# The Pitzer–Gwinn approximation for a hindered rotor and its error

A group that turns about a bond contributes a factor $q$ to the partition function of a gas molecule, and through it to free energies and equilibrium constants. The Pitzer–Gwinn approximation builds $q$ from a classical integral and a harmonic quantum correction. We construct it, derive its error for weak quantum effects and for deep wells, and evaluate that error for a model of the methanol torsion.

## 1. Premises and notation

1. The torsion separates from all other motions. It has one angle $\varphi$ and a constant reduced moment of inertia $J$.
2. The potential is a cosine with $n$ equal wells and barrier height $V_0$. Energies are measured from the bottom of a well.
3. Wave functions have period $2\pi$. Nuclear spin is left out, all eigenstates count equally, and the sum over states is divided by the symmetry number $n$.
4. The rotor is in canonical equilibrium at temperature $T$, with $\beta=1/kT$.

The Hamiltonian is

$$H=-B\frac{d^2}{d\varphi^2}+V(\varphi),\qquad V=\frac{V_0}{2}(1-\cos n\varphi),\qquad B=\frac{\hbar^2}{2J}. \tag{1}$$

The quantum partition function and the free energy per molecule are

$$q=\frac1n\,\mathrm{Tr}\,e^{-\beta H},\qquad F=-kT\ln q .$$

Near a minimum, $V\approx n^2V_0\varphi^2/4$. Equating this to $J\omega^2\varphi^2/2$ gives the harmonic frequency, $\omega^2=n^2V_0/2J$. We define an energy $\varepsilon$ and two dimensionless variables:

$$\varepsilon=n^2B=\frac{(\hbar\omega)^2}{V_0},\qquad u=\beta\hbar\omega,\qquad y=\frac{\beta V_0}{2}. \tag{2}$$

It follows that $u^2=2y\,\beta\varepsilon$.

## 2. The classical partition function

Classically, the trace becomes an integral over the angle and its momentum $p$, with one state per area $2\pi\hbar$:

$$q_{\rm cl}=\frac{1}{2\pi\hbar n}\int_{-\infty}^{\infty}dp\int_0^{2\pi}d\varphi\;e^{-\beta(p^2/2J+V)} .$$

The Gaussian momentum integral equals $\sqrt{2\pi JkT}$. For the angle we use the modified Bessel functions of integer order,

$$I_j(y)=\frac{1}{2\pi}\int_{-\pi}^{\pi}e^{y\cos x}\cos jx\;dx .$$

With $x=n\varphi$, the angular integral covers $n$ periods and carries a factor $1/n$, so it equals $2\pi e^{-y}I_0(y)$. Hence

$$q_{\rm cl}=q_{\rm f}\,e^{-y}I_0(y),\qquad q_{\rm f}=\frac{\sqrt{2\pi JkT}}{n\hbar}=\sqrt{\frac{\pi}{\beta\varepsilon}}, \tag{3}$$

where $q_{\rm f}$ is the classical partition function of the free rotor. Combining (2) and (3) gives

$$u=\frac{\sqrt{2\pi y}}{q_{\rm f}}. \tag{4}$$

For large $y$ the integrand is concentrated near $x=0$, where $y(1-\cos x)=yx^2/2-yx^4/24+\dots$ The Gaussian part contributes $1/\sqrt{2\pi y}$ to $e^{-y}I_0$. Its fourth moment is $3/y^2$, so the quartic term adds a relative correction $1/8y$. With (4),

$$e^{-y}I_0(y)=\frac{1+1/(8y)+O(y^{-2})}{\sqrt{2\pi y}},\qquad q_{\rm cl}=\frac1u\left[1+\frac{1}{8y}+O(y^{-2})\right]. \tag{5}$$

## 3. The Pitzer–Gwinn formula

A harmonic oscillator has levels $\hbar\omega(v+\tfrac12)$ with $v=0,1,2,\dots$ The geometric series gives

$$q_{\rm HO}=\sum_{v=0}^\infty e^{-u(v+1/2)}=\frac{1}{2\sinh(u/2)},$$

and its classical limit, for $u\to0$, is $1/u$.

The approximation consists of one assumption: the ratio of the quantum to the classical partition function is taken to be the same for the rotor as for this oscillator. Thus

$$\boxed{q_{\rm PG}=q_{\rm cl}\,\frac{u}{2\sinh(u/2)}=q_{\rm f}\,e^{-y}I_0(y)\,\frac{u}{2\sinh(u/2)}} \tag{6}$$

Three limits follow. For $u\to0$ the last factor tends to 1, leaving $q_{\rm cl}$. For $V_0\to0$ both $y$ and $u$ vanish, leaving $q_{\rm f}$. For $y\to\infty$ at fixed $u$, equation (5) turns (6) into $q_{\rm HO}$.

We measure the error by

$$\delta=\ln\frac{q_{\rm PG}}{q},\qquad \Delta F=F_{\rm PG}-F=-kT\,\delta .$$

### The independent variables

By (4), $q_{\rm PG}$ is fixed by the two numbers $V_0/kT=2y$ and $1/q_{\rm f}$. The same two numbers fix the operator

$$\beta H=-\frac{\pi}{q_{\rm f}^2}\frac{d^2}{dx^2}+y(1-\cos x).$$

However, the wave functions have period $2\pi n$ in $x$, so $q$ can depend on $n$ separately. The free rotor, with levels $Bm^2$ for integer $m$, shows that it does. Poisson's summation formula gives

$$\frac1n\sum_{m=-\infty}^{\infty}e^{-\beta Bm^2}=q_{\rm f}\sum_{\ell=-\infty}^{\infty}e^{-\pi n^2q_{\rm f}^2\ell^2}. \tag{7}$$

The term $\ell=0$ is the result of replacing the sum over $m$ by an integral. Since $q_{\rm f}\propto1/\hbar$, the other terms vanish faster than any power of $\hbar$.

## 4. The error for weak quantum effects

### The Wigner–Kirkwood expansion

We expand $q$ in powers of $\hbar$ at fixed $J$, $V_0$ and $T$, which is an expansion in $u$ at fixed $y$. Take the trace in the plane waves $e^{ip\varphi/\hbar}$ with $p=m\hbar$, and define a function $w(\varphi,p,\beta)$ by

$$\psi=e^{-\beta H}e^{ip\varphi/\hbar}=e^{ip\varphi/\hbar}\,e^{-\beta(p^2/2J+V)}\,w .$$

Insert this into $\partial\psi/\partial\beta=-H\psi$. The terms $p^2/2J+V$ cancel on the two sides. With primes for derivatives in $\varphi$, what remains is

$$\frac{\partial w}{\partial\beta}=\frac{i\hbar p}{J}Dw+\frac{\hbar^2}{2J}D^2w,\qquad D=\frac{\partial}{\partial\varphi}-\beta V',$$

with $w=1$ at $\beta=0$. Put $w=1+\hbar w_1+\hbar^2w_2+\dots$ and collect powers of $\hbar$:

$$\frac{\partial w_1}{\partial\beta}=-\frac{ip\beta V'}{J},\qquad \frac{\partial w_2}{\partial\beta}=\frac{ip}{J}Dw_1+\frac{\beta^2V'^2-\beta V''}{2J}.$$

Integration from $\beta=0$ gives

$$w_1=-\frac{ip\beta^2V'}{2J},\qquad w_2=\frac{p^2}{J^2}\left(\frac{\beta^3V''}{6}-\frac{\beta^4V'^2}{8}\right)+\frac{\beta^3V'^2}{6J}-\frac{\beta^2V''}{4J}.$$

Each order in the trace is a Gaussian in $p$ times a polynomial. Replacing the sum over $m$ by $\int dp/\hbar$ therefore drops terms with the same exponential factors as in (7), and leaves the power series unchanged. This makes $q/q_{\rm cl}$ the classical thermal average of $w$.

The equation for $w$ is unchanged when $\hbar$ and $p$ both change sign. Odd orders are thus odd in $p$ and average to zero. In $w_2$ the momentum average replaces $p^2$ by $J/\beta$, so

$$\frac{q}{q_{\rm cl}}=1+\frac{\hbar^2}{J}\left(\frac{\beta^3\langle V'^2\rangle}{24}-\frac{\beta^2\langle V''\rangle}{12}\right)+O(\hbar^4),$$

where the brackets denote the angular average with weight $e^{-\beta V}$. The derivative of the periodic function $V'e^{-\beta V}$ integrates to zero over a full turn, which gives $\beta\langle V'^2\rangle=\langle V''\rangle$. The correction reduces to $-\hbar^2\beta^2\langle V''\rangle/24J$.

For the potential (1), $V''=J\omega^2\cos n\varphi$, and the definition of the Bessel functions gives $\langle\cos n\varphi\rangle=I_1/I_0$. Therefore

$$\ln\frac{q}{q_{\rm cl}}=-\frac{u^2}{24}\,r(y)+O(u^4),\qquad r(y)=\frac{I_1(y)}{I_0(y)}. \tag{8}$$

### Comparison with Pitzer–Gwinn

Since $2\sinh(u/2)=u(1+u^2/24+\dots)$, equation (6) gives

$$\ln\frac{q_{\rm PG}}{q_{\rm cl}}=-\frac{u^2}{24}+O(u^4).$$

The factor $r$ is missing: Pitzer–Gwinn uses the curvature at the bottom of the well where (8) requires the thermally averaged curvature. Subtracting, and using $kTu^2=2y\varepsilon$, we obtain to order $u^2$

$$\boxed{\delta=-\frac{u^2}{24}\,[1-r(y)],\qquad \Delta F=\frac{\varepsilon}{12}\,g(y),\qquad g(y)=y\,[1-r(y)]} \tag{9}$$

For $y>0$ the weight $e^{y\cos x}$ favours positive values of the cosine, so $0<r<1$. Three consequences hold at this order.

**Sign.** The ordering is $q_{\rm PG}<q<q_{\rm cl}$. Pitzer–Gwinn overcorrects the classical result and gives too high a free energy.

**Gain over the classical result.** The classical error in $\ln q$ has size $u^2r/24$, against $u^2(1-r)/24$ for Pitzer–Gwinn. The latter is smaller when $r>1/2$. Solving $r=1/2$ numerically gives the threshold $y_*$ = 1.16, below which the classical value is the closer one.

**Size.** The Bessel relations $dI_0/dy=I_1$ and $dI_1/dy=I_0-I_1/y$ give $dr/dy=1-r/y-r^2$, and hence $dg/dy=1-y(1-r^2)$. The function $g$ starts from zero and reaches a maximum of 0.609 at $y$ = 1.70, where $\Delta F$ is 0.0507 times $\varepsilon$. For large $y$, the logarithmic derivative of (5) gives $r\approx1-1/(2y)$, so $g\to1/2$ and $\Delta F\to\varepsilon/24$.

## 5. The error for deep wells

To reach low temperatures, where $u$ is large, we change premises. Let $V_0\gg\hbar\omega$ and $V_0\gg kT$, and treat the wells as isolated, with no tunnelling. Every level then occurs $n$ times, which cancels the symmetry number.

Within one well,

$$V=\frac12J\omega^2\varphi^2-\frac{n^4V_0}{48}\varphi^4+\dots$$

In terms of oscillator ladder operators, $\varphi=\sqrt{B/\hbar\omega}\,(a+a^\dagger)$. Each further power of $n^2\varphi^2$ thus brings a factor $\varepsilon/\hbar\omega=\hbar\omega/V_0$, and the leading shift is the first-order effect of the quartic term.

The operator $(a+a^\dagger)^2$ takes the state $v$ to the states $v-2$, $v$ and $v+2$. Summing the squared amplitudes gives

$$\langle v|(a+a^\dagger)^4|v\rangle=v(v-1)+(2v+1)^2+(v+1)(v+2)=3(2v^2+2v+1).$$

The prefactor is $n^4V_0B^2/48(\hbar\omega)^2=\varepsilon/48$, so

$$E_v=\hbar\omega\left(v+\tfrac12\right)-\frac{(\hbar\omega)^2}{16V_0}\,(2v^2+2v+1). \tag{10}$$

The Schrödinger equation for (1) is Mathieu's equation, and the second term of (10) is called the Mathieu shift.

To first order, the shift changes $\ln q$ by $-\beta$ times its thermal average in the harmonic oscillator. For the geometric distribution, the mean of $v$ is $N=1/(e^u-1)$ and the mean of $v^2$ is $2N^2+N$. The mean of $2v^2+2v+1$ is then $(2N+1)^2=\coth^2(u/2)$. With $\beta\varepsilon=u^2/2y$,

$$\ln q=\ln q_{\rm HO}+\frac{u^2}{32y}\coth^2\frac u2+O(y^{-2})$$

at fixed $u$. Equations (5) and (6) give instead

$$\ln q_{\rm PG}=\ln q_{\rm HO}+\frac{1}{8y}+O(y^{-2}).$$

Pitzer–Gwinn thus retains the classical limit of the anharmonic term, its value at $u\to0$. To order $1/y$ the difference is

$$\boxed{\delta=-\frac{1}{8y}\left[\frac{u^2}{4}\coth^2\frac u2-1\right],\qquad \Delta F=\frac{\varepsilon}{16}\left[\coth^2\frac u2-\frac{4}{u^2}\right]} \tag{11}$$

Because $\tanh(u/2)<u/2$, the error $\Delta F$ is again positive.

For $u\to0$ the last bracket tends to $2/3$, so $\Delta F\to\varepsilon/24$. This agrees with the large-$y$ limit of (9), where the two sets of premises overlap.

For $u\to\infty$ the bracket tends to 1, so $\Delta F\to\varepsilon/16$. This is the Mathieu shift of the ground level: $F_{\rm PG}$ tends to $\hbar\omega/2$, whereas (10) gives $E_0=\hbar\omega/2-\varepsilon/16$. The free-energy error stays finite, but $\delta\approx-\varepsilon/16kT$ grows in size as the temperature falls.

## 6. Illustration: a model of methanol vapour

Represent the torsion of methanol in a process gas by a methyl group turning against a hydroxyl group. We assume $n=3$, a reduced moment of inertia of 10⁻⁴⁷ kg m², and a barrier of 45 meV. These are round model parameters, and the results below belong to the model. They give $B$ = 3.47 meV, $\varepsilon$ = 31.2 meV and $\hbar\omega$ = 37.5 meV.

To obtain $q$ without either expansion, write (1) in the basis $e^{im\varphi}/\sqrt{2\pi}$:

$$H_{mm'}=\left(Bm^2+\frac{V_0}{2}\right)\delta_{mm'}-\frac{V_0}{4}\left(\delta_{m,m'+3}+\delta_{m,m'-3}\right),$$

where $\delta_{mm'}$ is the Kronecker symbol. We diagonalise this matrix for $|m|\le20$, sum the Boltzmann factors and divide by 3. Extending the basis to $|m|\le30$ leaves the printed figures unchanged.

| $T$ (K) | $y$ | $u$ | $q_{\rm f}$ | $q_{\rm cl}$ | $q_{\rm PG}$ | $q$ |
|---|---|---|---|---|---|---|
| 200 | 1.31 | 2.18 | 1.317 | 0.526 | 0.435 | 0.480 |
| 300 | 0.870 | 1.45 | 1.612 | 0.809 | 0.743 | 0.785 |
| 400 | 0.653 | 1.09 | 1.862 | 1.075 | 1.024 | 1.060 |
| 500 | 0.522 | 0.870 | 2.082 | 1.321 | 1.280 | 1.311 |

The corresponding errors are:

| $T$ (K) | $q_{\rm cl}/q-1$ (%) | $q_{\rm PG}/q-1$ (%) | $\Delta F$, numerical (meV) | $\Delta F$ from (9) (meV) |
|---|---|---|---|---|
| 200 | 9.6 | -9.4 | 1.70 | 1.55 |
| 300 | 3.2 | -5.3 | 1.42 | 1.36 |
| 400 | 1.4 | -3.4 | 1.20 | 1.17 |
| 500 | 0.7 | -2.4 | 1.03 | 1.02 |

The ordering $q_{\rm PG}<q<q_{\rm cl}$ holds in every row. Equation (9) accounts for 91 % of the numerical $\Delta F$ at 200 K and for 99 % at 500 K, where $u$ is smaller. In the last three rows $y<y_*$, and the classical value is closer to $q$ than the Pitzer–Gwinn value, as predicted.

The ratio $V_0/\hbar\omega$ is 1.20, so this model does not meet the deep-well premise of (11). Tunnelling splits its lowest three states into a single level at 15.7 meV and a pair at 16.9 meV. Their mean lies 2.26 meV below $\hbar\omega/2$, compared with the first-order Mathieu shift $\varepsilon/16$ = 1.95 meV.

The error formulas (9) and (11) are compared with the numerical $\Delta F$ in the figure, as functions of temperature for $n=3$, $V_0$ = 45 meV and $\varepsilon$ = 31.2 meV. Equation (9) merges with the numerical curve at high temperature, but on cooling it passes through its maximum and falls towards $\varepsilon/24$, while the numerical error keeps growing. Equation (11) rises on cooling from $\varepsilon/24$ to $\varepsilon/16$ and still falls short at low temperature, because the wells of this model are shallow.

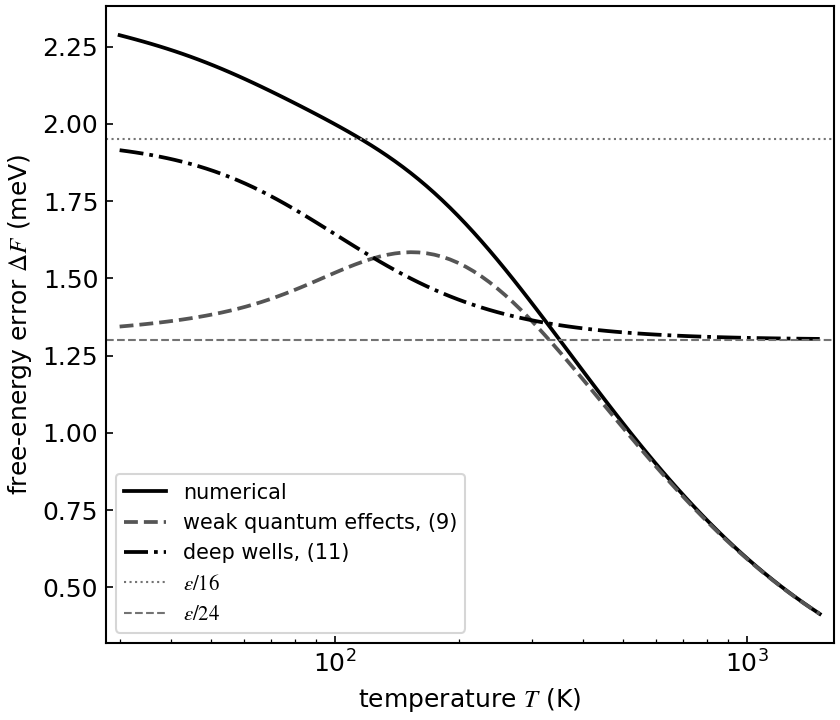

An ideal-gas equilibrium constant is proportional to the partition function of each product molecule, raised to its stoichiometric coefficient. For a reaction that forms one model molecule, with all other factors held fixed, using (6) therefore makes the equilibrium constant too low by 9.4 % at 200 K and by 2.4 % at 500 K.